\section*{Worked problem: Wannier threshold law for the ionisation of Li$^+$}

\subsection*{Problem}

An electron of mass $m$ and kinetic energy $\varepsilon$ ionises a lithium ion at rest:
\begin{equation}
\mathrm{e}^- + \mathrm{Li}^+ \to \mathrm{Li}^{2+} + 2\,\mathrm{e}^- .
\end{equation}
The residual ion has charge $Ze$ with $Z=2$ (three protons, one bound electron). With $U$ the threshold energy, the two free electrons share the excess energy $E=\varepsilon-U$.

Take a model of the ion with these assumed parameters: threshold $U=75$~eV; radius of the reaction zone $r_0=0.1$~nm; cross section $\sigma_{\mathrm a}=10$~pm$^2$ at $E_{\mathrm a}=2$~eV. The cross sections and rates that follow are the model's.

\begin{enumerate}
\item[(a)] Show that $\sigma\propto E^n$ as $E\to0^+$. Evaluate $n$ for $Z=2$ and for $Z=1$.
\item[(b)] Adopt this power law as the model's cross section at all $E>0$. Find $\sigma$ at $E_{\mathrm b}=0.5$~eV. At $E_{\mathrm a}$ and $E_{\mathrm b}$, find the distance $r_E$ from the ion at which two diametrically opposite electrons have potential energy $-E$.
\item[(c)] Find the rate coefficient for Maxwellian electrons with $T\equiv k_{\mathrm B}T_e=5$~eV. Compare the cross section of (b) and this rate with those of a linear law through the same point $(E_{\mathrm a},\sigma_{\mathrm a})$.
\end{enumerate}

Premises for (a):
\begin{enumerate}
\item[(i)] Outside the reaction zone the electrons move classically and non-relativistically in the field of a fixed point charge $Ze$, with zero total orbital angular momentum.
\item[(ii)] Orbits that end in double escape leave the zone close to the configuration $\mathbf r_1=-\mathbf r_2$, and their motion there is linearised about it.
\item[(iii)] The flux leaving the zone, per unit incident flux, is a smooth function of the initial conditions and of $E$. At $E=0$ it is non-zero on the orbits that approach this configuration.
\end{enumerate}
A fourth premise is stated in step 4.

\subsection*{Solution}

\paragraph{1. Equations of motion.}
Use SI units, with $\kappa=e^2/(4\pi\varepsilon_0)=1.440$~eV\,nm. By (i),
\begin{equation}\label{eq:newton}
m\ddot{\mathbf r}_1=-Z\kappa\frac{\mathbf r_1}{r_1^3}
+\kappa\frac{\mathbf r_1-\mathbf r_2}{|\mathbf r_1-\mathbf r_2|^3},
\end{equation}
and likewise with $1\leftrightarrow2$. Put $\mathbf r_{1,2}=\mathbf d\pm\mathbf R$, with $\mathbf R=r\hat{\mathbf z}$ and $|\mathbf d|\ll r$. The angular momentum $2m(\mathbf R\times\dot{\mathbf R}+\mathbf d\times\dot{\mathbf d})$ vanishes, so $\hat{\mathbf z}$ is fixed to first order in $\mathbf d$.

Half the difference of the two equations gives, to first order,
\begin{equation}\label{eq:ridge}
m\ddot r=-\frac{\zeta\kappa}{r^2},\qquad
E=m\dot r^2-\frac{2\zeta\kappa}{r},\qquad \zeta=Z-\frac14 .
\end{equation}
The $1/4$ is the repulsion at separation $2r$. The potential energy equals $-E$ at
\begin{equation}\label{eq:rE}
r_E=\frac{2\zeta\kappa}{E}.
\end{equation}
In half the sum the repulsion cancels:
\begin{equation}
m\ddot{\mathbf d}=-\frac{Z\kappa}{r^3}
\left[\mathbf d-3\hat{\mathbf z}\,(\hat{\mathbf z}\cdot\mathbf d)\right].
\end{equation}
Each component $w$ of $\mathbf d$ thus obeys
\begin{equation}\label{eq:w}
m\ddot w=\frac{gZ\kappa}{r^3}\,w .
\end{equation}
The longitudinal component $\delta$ has $g=2$; it makes the distances unequal, $r_{1,2}=r\pm\delta$. A transverse component has $g=-1$; it bends the line electron--ion--electron.

\paragraph{2. Distance as the variable.}
Write $\ddot w=\dot r^2\,d^2w/dr^2+\ddot r\,dw/dr$, insert \eqref{eq:ridge} and set $u=r/r_E$. With primes for $d/du$, \eqref{eq:w} becomes
\begin{equation}\label{eq:ode}
u^2(1+u)\,w''-\frac u2\,w'-\frac{gZ}{2\zeta}\,w=0 .
\end{equation}
For $u\ll1$ replace $1+u$ by $1$ and try $w/r\propto u^p$, that is $w\propto u^{p+1}$:
\begin{equation}\label{eq:index}
(p+1)\left(p-\frac12\right)=\frac{gZ}{2\zeta},\qquad
p=-\frac14\pm\frac14\sqrt{9+\frac{8gZ}{\zeta}} .
\end{equation}

\paragraph{3. The modes.}
Transverse, $g=-1$:
\begin{equation}
p=-\frac14\pm\frac14\sqrt{\frac{4Z-9}{4Z-1}} .
\end{equation}
For $Z\ge1$ the radicand is below $1$, so $\mathrm{Re}\,p<0$. For $Z=2$, $p=-1/4\pm i/(4\sqrt7)$: the bending angle oscillates in $\ln r$ with an amplitude that falls as $r^{-1/4}$.

Longitudinal, $g=2$: the roots are $p=n$ and $p=-n-1/2$, where
\begin{equation}\label{eq:n}
n=\frac14\left[\sqrt{\frac{100Z-9}{4Z-1}}-1\right].
\end{equation}
Hence, for $r_0\le r\ll r_E$,
\begin{equation}\label{eq:modes}
\frac{\delta}{r}=A\left(\frac{r}{r_0}\right)^{n}
+B\left(\frac{r}{r_0}\right)^{-n-1/2},
\end{equation}
with $A$ and $B$ set by the initial conditions at $r_0$. The $A$ mode is the single growing one: the electron that lags feels the stronger attraction and lags further.

\paragraph{4. Scaling.}
Measure lengths in $r_E$ and times in $r_E\sqrt{m/E}$. In the full equation \eqref{eq:newton}, $m$ is then replaced by $1$ and $\kappa$ by $\kappa/(Er_E)=1/(2\zeta)$, and the total energy is $1$. The scaled problem does not contain $E$.

Rewriting $(r/r_0)^p$ as $(r_E/r_0)^p u^p$ multiplies each mode amplitude by $(r_E/r_0)^p$. As $E\to0$, $r_E/r_0\to\infty$, and the scaled amplitudes with $\mathrm{Re}\,p<0$ vanish. One number is left to decide the fate of the orbit:
\begin{equation}\label{eq:eta}
\eta=A\left(\frac{r_E}{r_0}\right)^{n}.
\end{equation}

Small $|\eta|$ gives double escape. To see this, insert $\delta\propto u^{n+1}\sum_j c_ju^j$ in \eqref{eq:ode} with $g=2$:
\begin{equation}
\frac{c_{j+1}}{c_j}=-\frac{(j+n)(j+n+1)}{(j+1)(j+2n+3/2)} .
\end{equation}
This is the Gauss hypergeometric series, so
\begin{equation}
\frac{\delta}{r}=\eta\,u^n\,{}_2F_1\!\left(n,n+1;2n+\tfrac32;-u\right).
\end{equation}
The large-argument form of ${}_2F_1$ gives
\begin{equation}
\lim_{u\to\infty}\frac{\delta}{r}=C\eta,\qquad
C=\frac{\Gamma(2n+3/2)}{\Gamma(n+1)\,\Gamma(n+3/2)},
\end{equation}
with $C=2.66$ for $Z=2$. The final speeds are $\sqrt{E/m}\,(1\pm C\eta)$. To first order in $\eta$ the final energies are $(E/2)(1\pm2C\eta)$, both positive.

The values of $\eta$ that give double escape therefore include an interval around $0$. Premise (iv): this set of values is bounded; beyond it one electron stays bound. Its total length $\Delta\eta$ belongs to the scaled problem and is independent of $E$.

\paragraph{5. Threshold law, part (a).}
By \eqref{eq:eta}, the escaping orbits fill a window of initial amplitudes around $A=0$ of length
\begin{equation}\label{eq:window}
\Delta A=\Delta\eta\left(\frac{r_0}{r_E}\right)^{n}.
\end{equation}
Let $S(A)\,dA$ be the cross section for leaving the zone with amplitude in $dA$, integrated over the other initial conditions. By (iii), $S$ tends to a constant $S_0>0$ across the shrinking window. With \eqref{eq:rE},
\begin{equation}\label{eq:wannier}
\sigma\simeq S_0\,\Delta\eta\left(\frac{r_0E}{2\zeta\kappa}\right)^{n}
\propto(\varepsilon-U)^n,\qquad E\to0^+ .
\end{equation}
This is the Wannier law. It rests on (i)--(iv) and on $r_E\gg r_0$. From \eqref{eq:n},
\begin{align}
Z=2:&\quad n=\tfrac14\left(\sqrt{191/7}-1\right)=1.056,\\
Z=1:&\quad n=\tfrac14\left(\sqrt{91/3}-1\right)=1.127.
\end{align}
Without the repulsion, $\zeta=Z$ and \eqref{eq:index} gives $n=1$. The repulsion makes $Z/\zeta>1$ and hence $n>1$; as $Z\to\infty$, $n\to1$.

The residual charge number $Z$, treated as continuous in the figure, is the only parameter on which the exponent \eqref{eq:n} depends. The curve falls from $n=1.127$ at $Z=1$ through $n=1.056$ at $Z=2$, the case of Li$^+$, and approaches the line $n=1$ from above. The stronger the attraction of the ion relative to the repulsion of the electrons, the closer the threshold law is to a linear one.

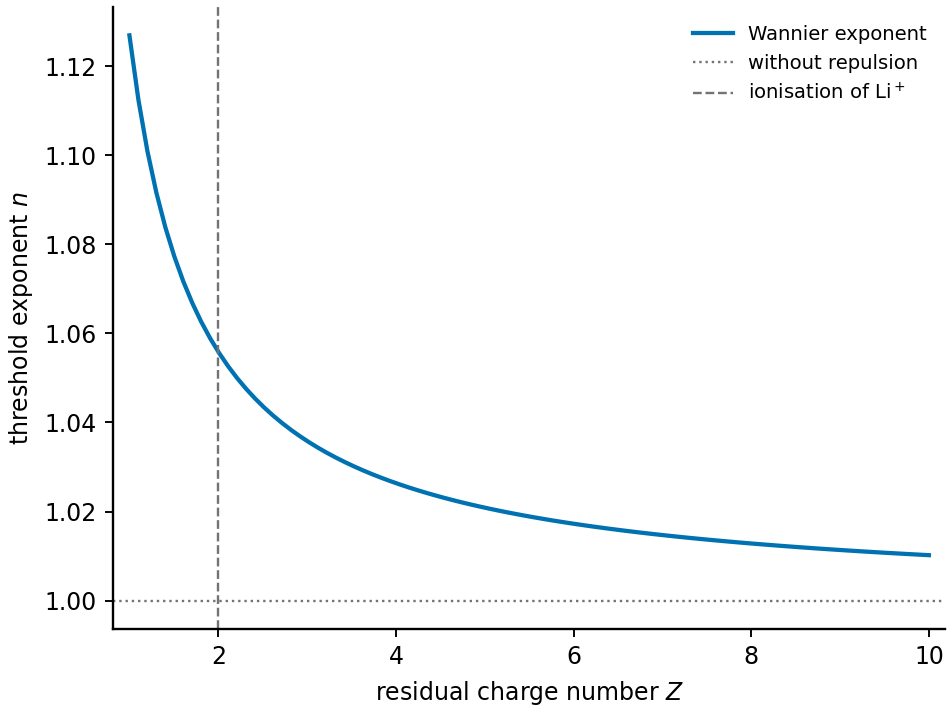

\paragraph{6. Cross section and lengths, part (b).}
For $Z=2$, $\zeta=7/4$ and $2\zeta\kappa=5.04$~eV\,nm. Equation \eqref{eq:rE} gives
\begin{align}
r_E(E_{\mathrm a})&=\frac{5.04\ \mathrm{eV\,nm}}{2\ \mathrm{eV}}
=2.52\ \mathrm{nm}=25.2\,r_0,\\
r_E(E_{\mathrm b})&=\frac{5.04\ \mathrm{eV\,nm}}{0.5\ \mathrm{eV}}
=10.1\ \mathrm{nm}=101\,r_0 .
\end{align}
Both exceed $r_0$ more than tenfold. At the lower energy the asymmetry grows over a longer distance, so the window \eqref{eq:window} is narrower. Normalising \eqref{eq:wannier} at $E_{\mathrm a}$ removes the unknown factor $S_0\,\Delta\eta$:
\begin{equation}\label{eq:model}
\sigma(E)=\sigma_{\mathrm a}\left(\frac{E}{E_{\mathrm a}}\right)^{n},\qquad
\sigma(E_{\mathrm b})=10\ \mathrm{pm^2}\times0.231
=2.31\ \mathrm{pm^2}.
\end{equation}

\paragraph{7. Rate coefficient, part (c).}
Average $\sigma v$, with $v=\sqrt{2\varepsilon/m}$, over the Maxwell distribution $f(\varepsilon)=2\sqrt{\varepsilon/\pi}\;T^{-3/2}\exp(-\varepsilon/T)$:
\begin{equation}
k=\frac{\bar v}{T^2}\int_U^\infty\varepsilon\,\sigma(\varepsilon-U)\exp(-\varepsilon/T)\,d\varepsilon,
\qquad \bar v=\sqrt{\frac{8T}{\pi m}} .
\end{equation}
Insert \eqref{eq:model} and put $\varepsilon=U+Tx$. The integral reduces to
\begin{equation}
\int_0^\infty\left(\frac UT+x\right)x^n\exp(-x)\,dx
=\Gamma(n+1)\left(\frac UT+n+1\right),
\end{equation}
so that
\begin{equation}\label{eq:rate}
k=\sigma_{\mathrm a}\bar v\left(\frac{T}{E_{\mathrm a}}\right)^{n}\Gamma(n+1)
\left(\frac UT+n+1\right)\exp\left(-\frac UT\right).
\end{equation}
The dimensional factor is
\begin{equation}
\sigma_{\mathrm a}\bar v=\left(1.00 \times 10^{-19}\ \mathrm{cm^2}\right)
\left(1.50 \times 10^{8}\ \mathrm{cm/s}\right)
=1.50 \times 10^{-11}\ \mathrm{cm^3/s}.
\end{equation}
The pure numbers are $(T/E_{\mathrm a})^n=2.63$, $\Gamma(n+1)=1.025$, $U/T+n+1=17.06$ and $\exp(-U/T)=3.06 \times 10^{-7}$. The model's rate coefficient is
\begin{equation}
k=2.11 \times 10^{-16}\ \mathrm{cm^3/s}.
\end{equation}

The linear law follows from \eqref{eq:model} and \eqref{eq:rate} with $n$ replaced by $1$. It gives $\sigma_{\mathrm{lin}}(E_{\mathrm b})=2.50$~pm$^2$ and $k_{\mathrm{lin}}=1.95 \times 10^{-16}$~cm$^3$/s, hence
\begin{equation}
\frac{\sigma(E_{\mathrm b})}{\sigma_{\mathrm{lin}}(E_{\mathrm b})}=0.925,\qquad
\frac{k}{k_{\mathrm{lin}}}=1.08.
\end{equation}
Since $\sigma/\sigma_{\mathrm{lin}}=(E/E_{\mathrm a})^{n-1}$, the Wannier form lies below the linear one for $E<E_{\mathrm a}$ and above it for $E>E_{\mathrm a}$. At $T=5$~eV the excess above $E_{\mathrm a}$ outweighs the deficit below it, and $k>k_{\mathrm{lin}}$.